\section*{Dimer fraction of a closed-shell full layer on a (001) surface}

I want the fraction of top-layer atoms that must be dimerised when a full layer of atoms of valence $v$ covers a (001) plane of atoms of valence $c$, and every bond and every lone pair is to be filled. My plan is to count the electrons the layer needs, count the electrons it has, and equate the two. All counts are per $1\times1$ surface cell, which holds one substrate surface atom and, at full coverage, one top atom. Valence means the number of valence electrons of the neutral atom.

\subsection*{Premises}

\begin{enumerate}
\item The substrate is a diamond or zinc-blende crystal. Each atom in its outermost (001) plane has valence $c$, two bonds to the plane below and two hybrids pointing outwards. Its bulk neighbours have valence $8-c$, so that a bulk pair brings eight electrons for its four bonds. In an elemental crystal $c=4$ and the neighbours are of the same kind. All bonds inside the substrate hold two electrons.
\item Each top atom sits in a bridge site and binds to two substrate atoms. Each substrate surface atom binds to two top atoms. A top atom has four valence orbitals, one $s$ and three $p$, or four hybrids made from them.
\item A top atom is either a simple bridge, with no bond to another top atom, or a member of one dimer, with one single bond to one top neighbour.
\item Closed-shell means that each two-centre bond holds two electrons, each remaining orbital of a top atom is a lone pair with two electrons, and the antibonding orbitals are empty.
\item The surface exchanges no charge with dopants in the bulk, and there is no macroscopic electric field in the vacuum or in the crystal. I relax the first part of this premise near the end.
\end{enumerate}

I write $x$ for the fraction of top atoms that belong to dimers. It is a fraction of atoms, so the number of dimers per top atom is $x/2$.

\subsection*{Electrons needed}

Take a simple bridge first. Two of its four orbitals form the back bonds, which hold four electrons in all. I count these four in full, including the part supplied by the substrate. The other two orbitals are lone pairs and hold four more. The need is
\begin{equation}
n_{\mathrm{bridge}} = 2\cdot 2 + 2\cdot 2 = 8 .
\end{equation}

In a dimer, each atom again has two full back bonds. A third orbital enters the dimer bond, whose two electrons are shared by two atoms, so one electron is counted per atom. The fourth orbital is a lone pair. Hence
\begin{equation}
n_{\mathrm{dimer}} = 2\cdot 2 + 1 + 2 = 7 .
\end{equation}

Dimerisation therefore lowers the need by one electron per atom: two orbitals that held four electrons as lone pairs become one bonding orbital with two electrons and one empty antibonding orbital. Averaging over the layer gives
\begin{equation}
n_{\mathrm{need}}(x) = 8(1-x) + 7x = 8 - x .
\label{need}
\end{equation}

\subsection*{Electrons available}

The top atom brings $v$ electrons. The contribution of the substrate takes more care, because a surface atom of valence $c$ also takes part in bonds below it. I fix its share by electrostatics.

I divide the substrate into tiles. Each tile is centred on an atom of the kind that lies directly below the surface plane, with valence $8-c$. In an elemental crystal I take as centres the atoms of the sublattice that contains this lower plane. A tile contains the core of its central atom, with charge $+(8-c)$ in units of the elementary charge $q$, the eight electrons of its four bonds, and one quarter of the core of each of the four neighbours, with charge $+c/4$ each. Its total charge is
\begin{equation}
(8-c) + 4\cdot\frac{c}{4} - 8 = 0 .
\end{equation}
Its dipole also vanishes. The four bonds and the four quarter cores are carried into each other by the tetrahedral group, and a vector that is unchanged by all operations of that group is zero. For the bond directions this is the sum
\begin{equation}
(1,1,1)+(1,-1,-1)+(-1,1,-1)+(-1,-1,1) = (0,0,0).
\end{equation}
A plane of neutral tiles without dipole produces neither a mean field outside itself nor a potential step across itself. The stack of tiles therefore carries no macroscopic field.

Next I look for what the tiles leave out. Each bond of the substrate belongs to exactly one tile. Each deeper atom of valence $c$ has given all four quarters of its core to tiles. An atom in the outermost plane has two neighbours below and has given two quarters. A core charge of $+c/2$ per cell is left over. Together with the core charge $+v$ of the top atom it must be neutralised by the electrons of the surface layer; otherwise a net surface charge would remain, and by Gauss's law it would produce a field. Thus
\begin{equation}
n_{\mathrm{have}} = v + \frac{c}{2} .
\label{have}
\end{equation}
This is the same as saying that each of the two outward hybrids of a substrate atom brings $c/4$ electrons.

I check the share $c/2$ by a second route. Let all eight bond electrons of a tile be placed at its centre, which leaves the charge and the dipole of the tile unchanged. The bulk planes then carry charges $+c$ and $-c$ per cell in turn, at equal spacing. Let $S$ be the total charge per cell down to and including the outermost substrate plane, with the electrons of the surface layer included. With no field in the vacuum, Gauss's law gives inward fields proportional to $S$ and $S-c$ in successive gaps. Their mean must vanish:
\begin{equation}
\frac{S + (S-c)}{2} = S-\frac{c}{2} = 0 .
\end{equation}
The charge $S$ consists of the two cores and the surface electrons, $S = c + v - n_{\mathrm{have}}$. Inserting $S=c/2$ returns Eq.~(\ref{have}).

\subsection*{The dimer fraction}

Equating need (\ref{need}) and supply (\ref{have}),
\begin{equation}
8 - x = v + \frac{c}{2}
\quad\Longrightarrow\quad
\boxed{\,x = 8 - v - \frac{c}{2}\,}.
\label{main}
\end{equation}

Since $x$ is a fraction of atoms, a solution within the premises requires
\begin{equation}
0 \le 8 - v - \frac{c}{2} \le 1 .
\label{range}
\end{equation}
The two ways to fail are different. If the right-hand side of Eq.~(\ref{main}) is negative, the supply exceeds 8, the largest need in the class, and electrons are left for antibonding orbitals. If it is greater than 1, the supply is below 7, the smallest need, and some bond or lone pair stays incompletely filled. In both cases a full layer of simple bridges and dimers cannot be closed-shell.

Within the allowed range the count can also be met by an actual arrangement. For integer $v$ and $c$, $x$ is a multiple of $1/2$, so the allowed values are 0, $1/2$ and 1. The first is a layer of bridges and the last a layer of dimers. For $x=1/2$ I repeat the sequence dimer, bridge, bridge along a row: two of every four atoms are then dimerised. As examples of the count, $v=6$ on $c=4$ gives $x=$ 0, $v=5$ on $c=4$ gives $x=$ 1, and $v=6$ on $c=3$ gives $x=$ 0.50.

The third premise matters here. If a top atom could form $m$ single bonds to top neighbours, with $m=0$, 1 or 2, its need would be
\begin{equation}
4 + m + 2(2-m) = 8-m ,
\end{equation}
and Eq.~(\ref{main}) would fix the mean of $m$ instead of a dimer fraction. A mean between 1 and 2 then calls for chains of top atoms. I keep to bridges and dimers, and change the coverage instead.

\subsection*{Too few electrons: vacancies}

Let $x_0 = 8-v-c/2$ be greater than 1. I now let a fraction $\theta$ of the top sites be occupied, with $x$ the dimerised fraction of the atoms present. One more premise is needed: the substrate hybrids exposed at vacancies are empty and form no bonds with each other. They then need no electrons, while the substrate still supplies $c/2$ per cell. The balance becomes
\begin{equation}
\theta(8-x) = \theta v + \frac{c}{2}
\quad\Longrightarrow\quad
\theta = \frac{c}{2(8-v-x)} .
\label{theta}
\end{equation}
The condition $x_0>1$ is the same as $7-v>c/2$. For every $x$ between 0 and 1 the bracket in Eq.~(\ref{theta}) is at least $7-v$, so it exceeds $c/2$, and $\theta<1$ follows. Vacancies are forced within this class of structures. Moreover,
\begin{equation}
\frac{d\theta}{dx} = \frac{c}{2(8-v-x)^2} > 0 ,
\end{equation}
so the highest closed-shell coverage has all top atoms dimerised:
\begin{equation}
\theta_{\max} = \frac{c}{2(7-v)} .
\label{thetamax}
\end{equation}

\subsection*{Can donors supply the missing electrons?}

I now relax the ban on charge exchange and ask whether a doped substrate could rescue the full layer. Let donors of density $N$ be fully ionised down to a depth $W$, and let their electrons go to the surface layer. With $A$ the area of the $1\times1$ cell, the surface gains
\begin{equation}
\delta = A N W
\end{equation}
electrons per cell. Below $W$ the crystal is neutral and field-free. At depth $z<W$ the field has magnitude $qN(W-z)/(\varepsilon_r\varepsilon_0)$, with $\varepsilon_r$ the static dielectric constant, so the potential drop $\phi$ across the depleted region is
\begin{equation}
\phi = \int_0^W \frac{qN(W-z)}{\varepsilon_r\varepsilon_0}\,dz
= \frac{qNW^2}{2\varepsilon_r\varepsilon_0} .
\end{equation}
Solving for $W$ and inserting it,
\begin{equation}
\delta = A\sqrt{\frac{2\varepsilon_r\varepsilon_0 N\phi}{q}} .
\label{delta}
\end{equation}
The supply of the full layer rises to $v+c/2+\delta$, and the required dimer fraction falls to
\begin{equation}
x = 8 - v - \frac{c}{2} - \delta .
\label{doped}
\end{equation}
A full layer of dimers becomes closed-shell when $\delta = x_0-1$. Since $\delta\propto\sqrt N$ at fixed $\phi$, the donor density must then be multiplied by $[(x_0-1)/\delta]^2$.

\subsection*{Illustration: As on Ga-terminated GaAs(001)}

Here $v=$ 5 for As and $c=$ 3 for Ga. The supply at full coverage is 6.5 electrons per cell, and Eq.~(\ref{main}) gives
\begin{equation}
x_0 = 1.5 .
\end{equation}
This lies above 1. Even with all As atoms dimerised the full layer lacks 0.5 electrons per cell, so it cannot be closed-shell.

For the doping test I take the static dielectric constant 12.87 (compiled value, Rakita 2019, 300 K) and the band gap 1.42 eV (compiled value, Wing 2021, 300 K). The model has an assumed cell side of 0.4 nm, an assumed donor density of 0.001 nm$^{-3}$ and an assumed potential drop equal to the gap divided by $q$. Equation~(\ref{delta}) gives $\delta=$ 0.00719 electrons per cell, and Eq.~(\ref{doped}) gives $x=$ 1.49, still above 1. At the same potential drop, the donor density of the model would have to be multiplied by 4830 to close the shells of a full dimer layer.

The required dimer fraction $x$ of the full As layer is plotted against the donor density $N$, with the potential drop held at 1.42 V, the cell side at 0.4 nm and the dielectric constant at 12.87. At the assumed density the curve is still almost flat, and it comes down to a layer made only of dimers at 4.83 nm$^{-3}$.

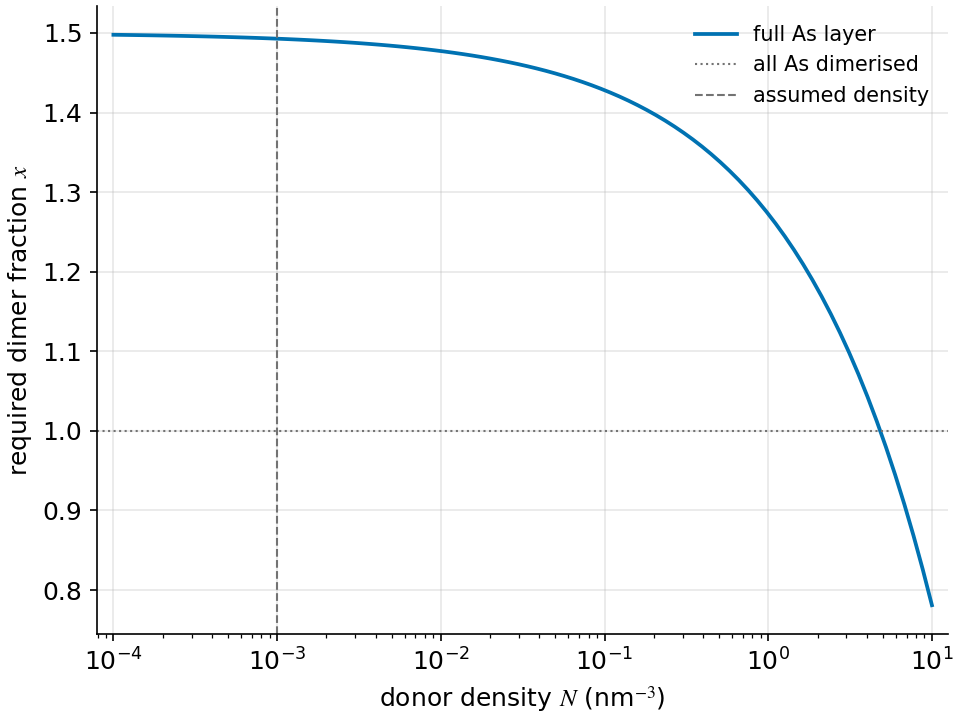

Without charge from donors, Eq.~(\ref{thetamax}) gives the highest closed-shell coverage
\begin{equation}
\theta_{\max} = 0.75 ,
\end{equation}
with all remaining As atoms in dimers. A periodic cell with $M$ top sites must then contain $3M/4$ atoms, and this number must be even. The smallest such $M$ is 8, which a $2\times4$ cell provides: four dimer positions side by side, with three dimers present and one missing. Its 6 As atoms and 8 Ga atoms supply 42 electrons to the surface layer, and the three dimers with their back bonds and lone pairs need 42. The missing dimer exposes four empty Ga hybrids, and the count closes.